Roughness of a film smoothed only by surface diffusion: limits and scaling

STUDENT: You claim that a growing film's early roughness is W² = D √(t/(8πK)). That formula has no atom size and no sample size in it. Why should I trust it?

LECTURER: Because both lengths can be put in, and we can see when they drop out. The premises first. The height h(x,t) is measured from the mean growth front above a flat two-dimensional substrate, and the film starts flat. It obeys

  ∂h/∂t = −K ∇⁴h + η,
  ⟨η(x,t) η(x′,t′)⟩ = 2D δ²(x−x′) δ(t−t′).

Slopes are small, and K and D are constant. W² is the ensemble average of the spatial variance of h about its mean over the patch, and W is the square root of W².

STUDENT: Where does the fourth derivative come from?

LECTURER: From capillarity. With isotropic surface energy γ and atomic volume Ω, the chemical potential at small slope is μ = −γΩ∇²h. The surface current is j = −(D_s n_s/kT)∇μ, where D_s is the mass-transport diffusivity and n_s the areal density of atoms. Volume conservation gives ∂h/∂t = −Ω∇·j, hence

  K = D_s n_s γ Ω²/(kT).

STUDENT: And D?

LECTURER: Let atoms arrive independently at mean growth rate V. On an area A the mean number after time t is VtA/Ω. A Poisson count has variance equal to its mean, and each atom raises the mean height of the area by Ω/A. The height variance is therefore VtΩ/A. The noise term alone gives 2Dt/A, so 2D = ΩV.

1. What dimensions settle

STUDENT: Then D and K are both length⁴/time. Their ratio is a pure number, and dimensional analysis tells you nothing about how W depends on it.

LECTURER: It does once heights and lateral distances get separate units, Z and X. A linear equation permits that. Then D has units Z²X²/time and K has X⁴/time. For an infinite patch with no short cutoff, the one combination with units Z² is

  W² = c D √(t/K).

With a patch side L and a short length a, c becomes a function of Kt/L⁴ and Kt/a⁴. The lateral scale is ξ = (Kt)^(1/4), so the dynamic exponent is z = 4. Since W² ∝ t^(1/2), W grows as t^(1/4).

STUDENT: Provided c is finite when a → 0 and L → ∞.

LECTURER: Right, and that needs the integral. Take a periodic square of side L and write h = L⁻¹ Σ h_q exp(iq·x). Each mode decays at rate Kq⁴ and receives noise of strength 2D, so

  S(q,t) = ⟨|h_q|²⟩ = 2D ∫₀ᵗ exp(−2Kq⁴t′) dt′
     = (D/(Kq⁴)) [1 − exp(−2Kq⁴t)],
  W² = L⁻² Σ_{q≠0} S(q,t).

For L → ∞ the sum becomes ∫ q dq S/(2π). Differentiate with respect to time:

  dW²/dt = (D/π) ∫₀^∞ q exp(−2Kq⁴t) dq = D/√(32πKt).

The substitution u = q² made this a Gaussian integral. Integrating from 0 to t gives

  W² = D √(t/(8πK)).

So c = 1/√(8π). At small q the integrand of W² behaves as q, at large q as q⁻³. Both ends converge, and that is why neither length is needed.

2. Short times and the atomic cutoff

STUDENT: Near t = 0 your rate dW²/dt is infinite. Atoms don't arrive infinitely fast.

LECTURER: The infinity comes from modes of unlimited q. Allow one mode per area a² by cutting q at a circle of radius q_c, with πq_c² = (2π)²/a². Thus q_c = 2√π/a. With s = 2Kq_c⁴t, integration by parts gives

  W² = D/(4πKq_c²) · [√(πs) erf(√s) − 1 + exp(−s)].

For small s the bracket is s − s²/6 + …, so

  W² = (2Dt/a²) [1 − 16π²Kt/(3a⁴) + …].

This is random deposition, W ∝ t^(1/2), with smoothing as its first correction. For large s the bracket tends to √(πs) − 1, so

  W² = D √(t/(8πK)) − Da²/(16π²K).

The missing short waves remove a constant. Relative to the leading term, that loss is

  δ_a = a²/√(32π³Kt).

STUDENT: So where is the crossover?

LECTURER: Define it by equating the two leading laws, 2Dt/a² = D√(t/(8πK)):

  t₁ = a⁴/(32πK).

3. Long times and the patch size

STUDENT: A finite patch can't roughen forever. Do I see that first as saturation?

LECTURER: First as a small deficit. Apply Poisson summation to the sum over all q, including q = 0. It yields the infinite-patch variance plus correlations at the distances between periodic images. S is smooth in q, so for ξ ≪ L those image terms fall faster than any power of ξ/L. What remains is to remove the q = 0 mode, whose S is 2Dt:

  W² = D √(t/(8πK)) − 2Dt/L².

The subtracted term is the variance of the patch's mean height. Its relative size is

  δ_L = √(32πKt)/L².

At late times every exponential in S dies, and

  W²_sat = C D L²/(16π⁴K), C = Σ_{(m,n)≠(0,0)} 1/(m²+n²)².

Jacobi's two-square theorem turns the lattice sum into C = 4ζ(2)G, where G = 1 − 1/9 + 1/25 − … is Catalan's constant. Numerically, C = 6.027. The four longest waves are last to settle:

  W² = W²_sat − (DL²/(4π⁴K)) exp(−32π⁴Kt/L⁴).

Equating the growth law with W²_sat gives

  t₂ = C²L⁴/(32π⁷K).

STUDENT: Is there necessarily a t^(1/4) window between t₁ and t₂?

LECTURER: No. Their ratio is t₂/t₁ = (C²/π⁶)(L/a)⁴, so t₂ exceeds t₁ when L/a > 2.27. A long window needs L/a well above that.

STUDENT: Suppose I fit a slope on a log-log plot and don't get 1/4. Is the model dead?

LECTURER: Work out what slope the corrections imply. Since δ_a ∝ t^(−1/2) and δ_L ∝ t^(1/2), differentiating ln W gives, to first order in each correction taken separately,

  d ln W/d ln t = (1/4)(1 + δ_a) near the atomic end,
  d ln W/d ln t = (1/4)(1 − δ_L) near the patch-size end.

The first bends towards 1/2, the exponent of random deposition. The second bends towards 0, the exponent of saturation.

4. How strict is "only"?

STUDENT: What if a little second-derivative smoothing sneaks in?

LECTURER: Add +ν∇²h with ν > 0. The decay rate becomes νq² + Kq⁴. Expand dW²/dt to first order in ν:

  −(2Dνt/π) ∫₀^∞ q³ exp(−2Kq⁴t) dq = −Dν/(4πK).

The time has cancelled, so integration gives

  W² = D √(t/(8πK)) − νDt/(4πK).

The relative loss is ν√(t/(2πK)). It reaches one, by this first-order estimate, at

  t_ν = 2πK/ν².

STUDENT: And beyond t_ν?

LECTURER: Put y = Kq²/ν and τ = 2ν²t/K. On an infinite patch,

  W² = (D/(4πν)) ∫₀^∞ {1 − exp[−τy(1+y)]}/[y(1+y)] dy.

For τ ≫ 1 the exponential matters at y of order 1/τ, where 1 + y may be replaced by 1 in the exponent. The integral tends to ln τ + γ_E, with γ_E Euler's constant:

  W² → (D/(4πν)) [ln(2ν²t/K) + γ_E].

The power law has become a logarithm. However small ν is, on an infinite patch it wins in the end.

5. A metal film at 500 K

STUDENT: Now give me a film. Sputtered metal, 500 K.

LECTURER: We'll use a model metal film, so the results belong to the model. The conditions are V = 1 nm/s, thickness H = 500 nm and a periodic patch with L = 100 nm. The assumed parameters are:

  atomic spacing a = 0.25 nm, with Ω = a³ and n_s = 1/a²;
  surface energy γ = 2 J/m²;
  D_s = D₀ exp(−E/kT), with D₀ = 10⁻³ cm²/s and E = 1.2 eV.

Then K = D_s γa⁴/(kT), and

  t = H/V = 500 s,
  D = a³V/2 = 0.00781 nm⁴/s,
  K = 0.0908 nm⁴/s,
  ξ = (Kt)^(1/4) = 2.60 nm,
  W = 0.340 nm.

STUDENT: That's barely more than one atomic spacing. Are we in the right regime?

LECTURER: Compare times. The atomic crossover is t₁ = 4.28 × 10⁻⁴ s and the patch-size crossover is t₂ = 4.14 × 10⁵ s. The run lies between them. The corrections to W² are δ_a = 0.029 % and δ_L = 0.68 %.

STUDENT: Hold on. At t₁ you've deposited a mean thickness of 4.28 × 10⁻⁴ nm. That's less than an atom!

LECTURER: Yes. So t₁ is a crossover of the continuum equation, which treats height as continuous even below one atomic spacing. It tells us how quickly that equation forgets its cutoff. It doesn't describe the motion of individual adatoms.

STUDENT: What if I shrink the patch instead?

LECTURER: Set t₂ = t. The crossover side is

  L₂ = (32π⁷Kt/C²)^(1/4) = 18.6 nm.

Well below it, W is proportional to L. Well above it, W is independent of L to leading order. For the 100 nm patch, the equation's saturation value would be 1.82 nm.

The patch side L is varied here, with t = 500 s, K = 0.0908 nm⁴/s and D = 0.00781 nm⁴/s held fixed and a → 0 in the mode sum. The roughness follows the saturation value on small patches, then bends away near L₂ and approaches the growth law from below.

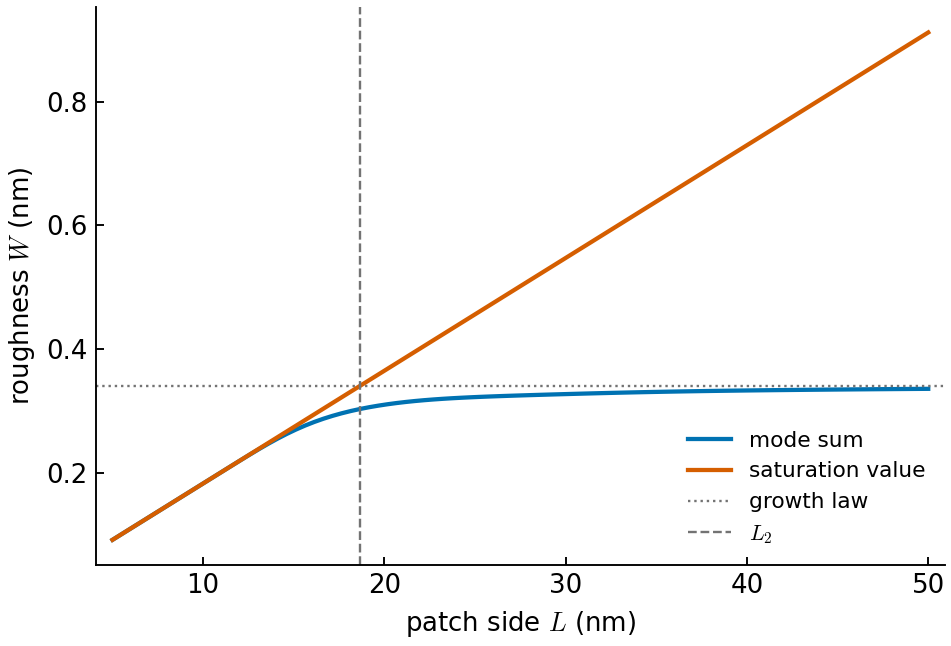

STUDENT: And how much second-derivative smoothing can this run tolerate?

LECTURER: Compare ν with √(2πK/t) = 0.0338 nm²/s. At that value the first-order loss equals the leading term. One hundredth of that value removes 1 % of W² to first order.

6. Turning the other knobs

STUDENT: What about D? You gave me no crossover for it.

LECTURER: The equation has none: W² is proportional to D at every time. The limit on D comes from the small-slope premise. With the same circular cutoff on an infinite patch, the mean-square slope is

  ⟨|∇h|²⟩ = (D/(2πK)) ∫₀^{q_c} [1 − exp(−2Kq⁴t)] dq/q
     → (D/(8πK)) (ln s + γ_E) for s ≫ 1.

It depends on a through a logarithm. Here it equals 0.0537. If we require it to stay below 0.1, D may rise by a factor of 1.86 at fixed t and K.

STUDENT: Then lowering K also gets me into trouble.

LECTURER: It does. At this run time, equating t with t₁ gives K₁ = a⁴/(32πt) = 7.77 × 10⁻⁸ nm⁴/s, while equating t with t₂ gives K₂ = C²L⁴/(32π⁷t) = 75.2 nm⁴/s. Between them lies W ∝ K^(−1/4). Far above K₂ the patch is saturated and W ∝ K^(−1/2). Far below K₁ the equation gives random deposition, independent of K. But the slope criterion is already reached at K = 0.0467 nm⁴/s, which is above K₁. For this film, the small-K limit is therefore a limit of the equation outside its small-slope premise.

STUDENT: Which temperature does that correspond to?

LECTURER: 488 K, with the other parameters held fixed. Temperature enters strongly because

  d ln K/d ln T = E/(kT) − 1,
  d ln W/d ln T = −(1/4)[E/(kT) − 1] = −6.71.

Heating the substrate from 500 K to 510 K lowers W by 12.3 % in the growth regime.

STUDENT: Should I deposit slowly to get a smoother film?

LECTURER: At fixed thickness, put t = H/V and D = ΩV/2 into the growth law:

  W² = (Ω/2) √(VH/(8πK)).

So W ∝ V^(1/4) H^(1/4). Halving V multiplies W by 2^(−1/4), a reduction of 15.9 %. Noise strength falls with V, but the longer run gives back part of the gain.

STUDENT: Then my original objection becomes a condition: a and L drop out when t₁ ≪ t ≪ t₂.

LECTURER: Yes, with ν = 0 and small slopes as the remaining premises. Under those conditions W² = D√(t/(8πK)), W ∝ t^(1/4) and z = 4.